# Where the film's peak sits

I have just run a Debye–Callaway model of heat conduction by lattice vibrations at 600 K. The crystal's constants are close to those of aluminium nitride. Both panels show how much each vibration frequency adds to $\kappa_1$, the main part of the thermal conductivity. Frequency is written as $x=\hbar\omega/(k_BT)$, the vibrational quantum in units of the thermal energy. Panel (a) is bulk; in (b), heat flows along a film 190 nm thick.

What caught my eye is how differently the vacancies act in the two panels. Going from the dashed to the dash-dotted curve, the shoulder in (a) moves a long way left, but the peak in (b) moves only about half as far.

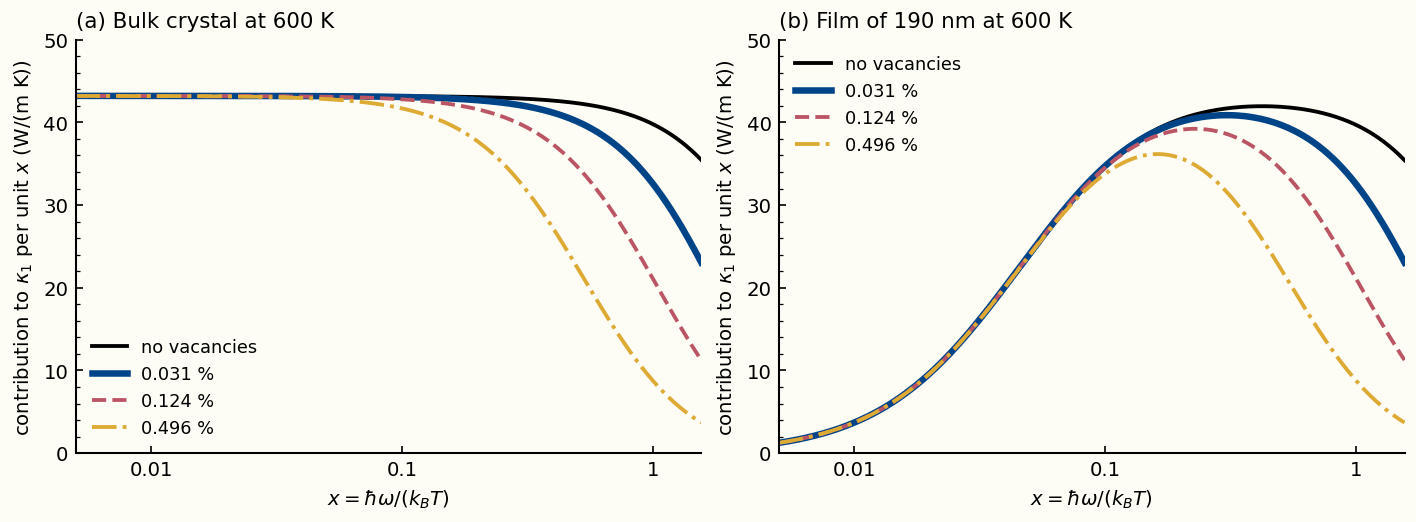

## Three pieces

**The plateau.** On the left of (a), all four curves run level. The heat capacity of the vibrations in each frequency interval grows as $x^2$, but so does the rate at which they scatter off one another. The two cancel, leaving about 43 W/(m K) per unit $x$.

**The right-hand edge.** Vacancies scatter as $c\,x^4$, where $c$ is their concentration. Relative to the scattering already present, that is a loss growing as $c\,x^2$. Call $x_v$ the point where it halves the plateau. Four times the vacancies should halve $x_v$, and in (a) the half-height crossing does move from about 1 (dashed) to about 0.5 (dash-dotted).

**The left-hand edge.** In (b), the low frequencies have dropped out, and there the four curves lie on top of each other. These waves are so rarely scattered inside the crystal that the film surfaces stop them first, whatever the vacancy content. Half the plateau is reached at $x_s\approx0.04$.

## The quick sum

If the surfaces act roughly as a constant scattering rate, their loss relative to the plateau's scattering falls as $1/x^2$. Putting both edges together gives

$$\text{contribution}\approx\frac{\text{plateau}}{1+(x_s/x)^2+(x/x_v)^2}.$$

This is largest where the two loss terms are equal:

$$x_\text{peak}=\sqrt{x_s\,x_v}.$$

So the peak should lie at the geometric mean of the two edges, which on a logarithmic axis is simply halfway between them. That explains the short step: when one edge moves and the other stays, the midpoint moves half the distance. Fourfold vacancies shift the shoulder by a factor of 2, but the peak by only $\sqrt2$.

Now the positions themselves:

- dash-dotted: $\sqrt{0.04\times0.5}\approx0.14$
- dashed: $\sqrt{0.04\times1}=0.20$

I put a ruler on the tops of these two curves in (b). Both lie slightly to the right of my estimates, by a similar factor, so the spacing comes out better than the positions. A shared offset points to $x_s$, the number they have in common. That makes sense: surface loss in a film depends on the direction of travel and on the internal free path, so one constant rate is only a stand-in.

## No vacancies, still a peak

With $c=0$, $x_v$ goes to infinity and my formula sends the peak off the page. Yet the black curve in (b) turns over too. Something else must provide a right-hand edge, and the black curve in (a) shows it already, bending down with neither vacancies nor surfaces.

The candidate is quantum statistics: vibrations with larger quanta hold less than their classical share of heat capacity, by a factor of about $1-x^2/12$ at small $x$. To that order it acts like a vacancy edge at $x_v=\sqrt{12}\approx3.5$, beyond the highest frequency in the model. The midpoint rule then gives

$$\sqrt{0.04\times3.5}\approx0.37,$$

and the broad black maximum again lies a little to the right.

This also tells me why the blue peak is less than a factor $\sqrt2$ to the right of the dashed one. As the vacancies thin out, the quantum edge takes over, and removing more of them moves the peak less and less. A film peak therefore reports on vacancies only while their edge lies well below the quantum one.

The run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
